QUESTION: How selective must a gate etch be when both the film and the etch rate vary across the wafer?

I have to etch a 50 nm amorphous silicon dummy gate that sits on 3 nm of oxide. For planning I assume that the silicon thickness stays within ±3 % of its nominal value and the local etch rate within ±5 %. Where silicon etches faster, oxide etches faster by the same factor. I also assume that I may lose 1 nm of oxide at any point.

My attempt: I worked out when the slowest, thickest spot clears, took the extra time beyond the nominal clearing time, and let the oxide etch at its average rate for that long. This gives a minimum silicon-to-oxide selectivity of 4.21. Is that enough, and what is the general formula?

ANSWER

It is too low by a factor of 2. With nominal film thickness h, thickness spread a, rate spread e and allowed oxide loss d, the requirement is

S ≥ (h/d) [ (1 + a)(1 + e)/(1 − e) − (1 − a) ] = 2h(a + e) / [d(1 − e)],

which is 8.42 for your numbers. The problems below build this up, and the fourth one shows where your factor of 2 went.

Conventions and premises

• The silicon thickness at a point is f·h, with 1 − a ≤ f ≤ 1 + a.
• The silicon etch rate at that point is g·r, with 1 − e ≤ g ≤ 1 + e. Here r is the nominal rate.
• The selectivity S is the silicon rate divided by the oxide rate. The factor g is common to both materials, so the local oxide rate is g·r/S and S is the same everywhere.
• a and e are fractions, at least 0 and less than 1. The loss d is positive and no larger than the oxide thickness.
• In the open areas, material is removed straight down. Oxide starts to etch when the silicon above it is gone.
• Rates are constant in time until Problem 6, and the plasma stops at one moment for the whole wafer.

PROBLEM 1. When is the last silicon gone?

Find the time T that guarantees clearing at every point permitted by the two spreads. By what fraction does it exceed the nominal clearing time h/r?

Solution. After time t the silicon left at a point is f·h − g·r·t. It reaches zero at the local clearing time

τ = f·h/(g·r).

This grows with f and falls with g. The latest possible clearing therefore belongs to the thickest film at the slowest rate, f = 1 + a and g = 1 − e:

T = h(1 + a) / [r(1 − e)].

Relative to h/r, the extra time is

T/(h/r) − 1 = (1 + a)/(1 − e) − 1 = (a + e)/(1 − e).

The two spreads add in the numerator. The denominator appears because time is thickness divided by rate. For your spreads the extra time is 8.42 % of the nominal clearing time.

PROBLEM 2. How much oxide does a given point lose?

A point with factors f and g clears at τ, and the plasma stays on until a later time t. Find the oxide loss L there, as long as some oxide is left. Which permitted point loses most?

Solution. The oxide is exposed for t − τ and etches at g·r/S, so

L = (g·r/S)(t − τ) = (g·r·t − f·h)/S.

There is a convenient way to read this. The product g·r·t is the depth of silicon the plasma could have removed at that point. Subtract the silicon that was there, and the rest is unused silicon removal. Dividing it by S converts it into oxide loss.

At fixed t, L increases with g and decreases with f. The largest loss therefore belongs to the thinnest film at the fastest rate, f = 1 − a and g = 1 + e.

The rate factor acts twice at this point: it makes the silicon clear sooner, and it makes the exposed oxide etch faster. A calculation that corrects the clearing time but keeps the average oxide rate misses the second effect.

PROBLEM 3. What is the minimum selectivity?

Stop the etch at the T of Problem 1. Find the smallest S that keeps the oxide loss at or below d for every thickness and rate map within the stated spreads.

Solution. Put t = T, f = 1 − a and g = 1 + e into the loss:

L_max = (h/S) [ (1 + a)(1 + e)/(1 − e) − (1 − a) ].

Demanding L_max ≤ d gives

S ≥ (h/d) [ (1 + a)(1 + e)/(1 − e) − (1 − a) ].

Now put the bracket over the common denominator 1 − e. Its numerator is

(1 + a)(1 + e) − (1 − a)(1 − e)
= (1 + a + e + ae) − (1 − a − e + ae)
= 2(a + e).

The products ae cancel, and the minimum is

S_min = 2h(a + e) / [d(1 − e)].

As a check, multiply exposure time by oxide rate. The thin, fast point is exposed for

T − h(1 − a)/[r(1 + e)] = (h/r) · 2(a + e)/(1 − e²).

Its oxide rate is (1 + e)r/S. Since 1 − e² = (1 − e)(1 + e), the product is 2h(a + e)/[S(1 − e)], the same loss as before.

Is the bound necessary as well as sufficient? It is sufficient for every map within the spreads, because no point can lose more than L_max by time T. It is necessary when the wafer has a thick, slow point that sets the stopping time and also a thin, fast point that pays for it. If you know the spreads but not the maps, you have to allow for that wafer.

Two special cases show what each spread costs:

• uniform rate, e = 0: S_min = 2ah/d
• uniform film, a = 0: S_min = 2eh/[d(1 − e)]

The nominal rate r has dropped out. Making both materials etch faster by one common factor shortens the process but leaves the required selectivity unchanged.

PROBLEM 4. Why does the average point give half the answer?

Repeat the calculation for a point with nominal thickness and nominal rate, f = g = 1. Explain the ratio to the worst loss.

Solution. At time T this point has lost

L_nom = (r·T − h)/S = (h/S) · (a + e)/(1 − e),

which is half of L_max. Setting L_nom = d reproduces your estimate, 4.21.

The factor of 2 has a simple origin. At fixed T, the loss (g·r·T − f·h)/S is linear in f and g. Consider three points:

• thick and slow, (f, g) = (1 + a, 1 − e): clears exactly at T, loss 0
• nominal, (f, g) = (1, 1): loss L_nom
• thin and fast, (f, g) = (1 − a, 1 + e): loss L_max

The nominal pair is the midpoint of the other two. A linear function takes its mean value there, so L_nom = (0 + L_max)/2.

Your extra time was right. The oxide it was applied to was the average oxide, while the limit d has to hold at the thin, fast point.

The rate spread e is varied in the plot, with h = 50 nm, a = 0.03 and d = 1 nm held fixed, and the two curves give the selectivity that keeps the loss at d at the thin, fast point and at the nominal point. Both rise with e, and the upper curve is twice the lower one throughout. Even at e = 0 the thickness spread alone requires a selectivity of 3.

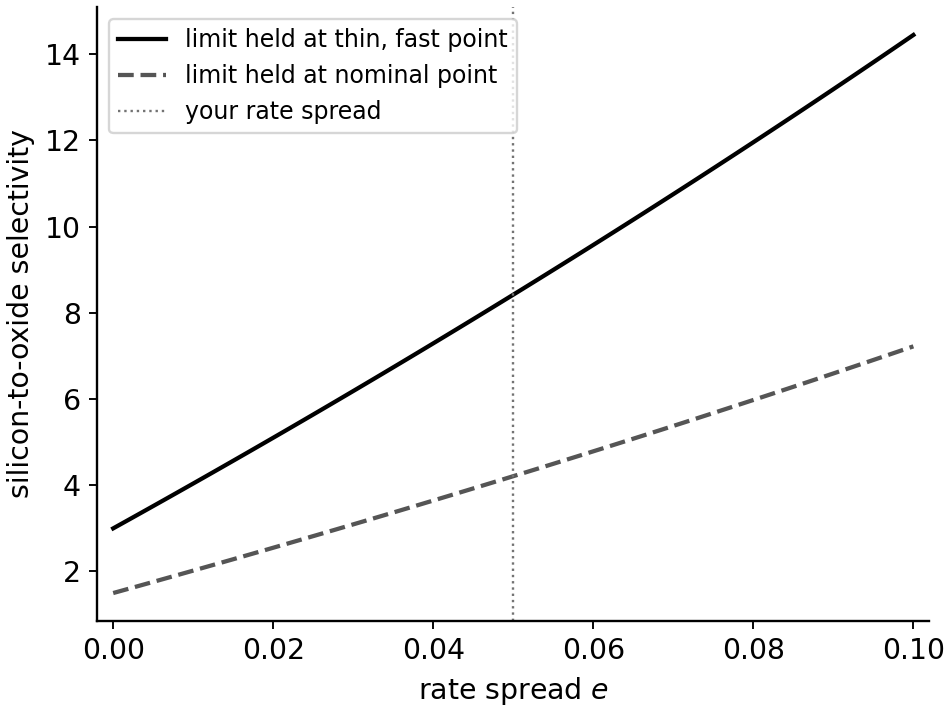

PROBLEM 5. What if thick film sits where the etch is fast?

Suppose the wafer has just two regions. Region A is thick and fast, f = 1 + a and g = 1 + e. Region B is thin and slow, f = 1 − a and g = 1 − e. Take e > a. What selectivity is needed if the etch stops as soon as both regions are clear?

Solution. First find which region finishes last. Region B does if

(1 − a)/(1 − e) > (1 + a)/(1 + e).

Multiplying out gives 1 − a + e − ae > 1 + a − e − ae, which is e > a. So B sets the stopping time, h(1 − a)/[r(1 − e)].

By then region A has lost

L_A = (h/S) [ (1 + e)(1 − a)/(1 − e) − (1 + a) ] = 2h(e − a) / [S(1 − e)].

The requirement becomes

S ≥ 2h(e − a) / [d(1 − e)].

Compared with Problem 3, the sign of a has changed. The thicker film now uses up part of the faster etch instead of adding to the mismatch. For your spreads, this arrangement needs 2.11 instead of 8.42.

The lower figure can be used if the two maps are known to match in this way. The ranges ±a and ±e alone do not contain that information.

PROBLEM 6. What changes with two etch steps and a time margin?

Let a first step have nominal silicon rate r₁ and selectivity S₁, and a second step r₂ and S₂. The local factor g is the same in both steps. When must you switch so that S₁ does not matter for the oxide? What S₂ is needed if the etch continues past guaranteed clearing by a margin m?

Solution. Measure progress by the nominal silicon removal u, the depth that a point with g = 1 would have lost if silicon were still present. It grows at r₁ in the first step and at r₂ in the second. A point with factors f and g clears when g·u = f·h.

No oxide is exposed in the first step if even the thin, fast point still has silicon, or is just clearing, at the switch. This requires

u_switch ≤ h(1 − a)/(1 + e).

All oxide loss then happens in the second step. Adding up the oxide rate g·r₂/S₂ from local clearing to the end gives

L = (g·u_end − f·h)/S₂.

This is the loss of Problem 2, with u_end in place of r·t and S₂ in place of S. The first step can have any selectivity.

Guaranteed clearing happens at u* = h(1 + a)/(1 − e). Define the margin m by u_end = (1 + m)u*. In the second step, this margin takes an additional time m·u*/r₂. The thin, fast point now requires

S₂ ≥ (h/d) [ (1 + m)(1 + a)(1 + e)/(1 − e) − (1 − a) ]
= S_min + m(h/d)(1 + a)(1 + e)/(1 − e).

The added term stays finite when a = e = 0: it becomes m·h/d. A perfectly uniform wafer still needs selectivity once you etch beyond clearing.

PROBLEM 7. Apply it to the 50 nm dummy gate on 3 nm oxide

Use h = 50 nm, a = 0.03, e = 0.05 and d = 1 nm. Find the latest safe switch, the minimum selectivity without a margin, and the minimum with an assumed margin m = 0.1. Then see what your original estimate would do to the oxide.

Solution.

Latest switch. The thin, fast point clears at a nominal removal of

u = h(1 − a)/(1 + e) = 46.2 nm.

The switch to the selective step must come no later than this.

Guaranteed clearing. The thick, slow point clears at

u* = h(1 + a)/(1 − e) = 54.2 nm.

Minimum selectivity without a margin. By then, the thin, fast point has received enough etching to remove (1 + e)u* = 56.9 nm of silicon. It had 48.5 nm. The unused silicon removal is the difference, 8.42 nm. To turn that into no more than 1 nm of oxide loss, you need

S_min = 8.42.

The short formula 2h(a + e)/[d(1 − e)] gives the same value. At this selectivity, the thinnest oxide left is 2.0 nm.

Minimum selectivity with the margin. The added term is m(h/d)(1 + a)(1 + e)/(1 − e) = 5.69, and the requirement rises to

S₂ ≥ 14.1.

Rounded up to a whole number, the specification is S₂ = 15. The worst oxide loss is then 0.941 nm, within the assumed limit.

Your original estimate. With S = 4.21 and no margin, the thin, fast point loses 2.0 nm, twice the allowance. It keeps 1.0 nm of oxide, so the film survives there but misses your target. The oxide at that point is just used up by the end of the etch if S = 2.81.

Which spread should you reduce first? Suppose you can take 2 percentage points, an assumed improvement, off one of them. Without a margin, the requirement becomes

• 6.32 if the thickness spread a is reduced
• 6.19 if the rate spread e is reduced

Both changes reduce a + e equally. Reducing e also raises the denominator 1 − e, so it gives the lower requirement.

For your planning sheet: specify at least 8.42 if the etch stops at guaranteed clearing, or at least 14.1 with the margin above. These figures belong to the assumed spreads, oxide allowance and margin. If any of those change, put the new values into

S₂ ≥ (h/d) [ (1 + m)(1 + a)(1 + e)/(1 − e) − (1 − a) ].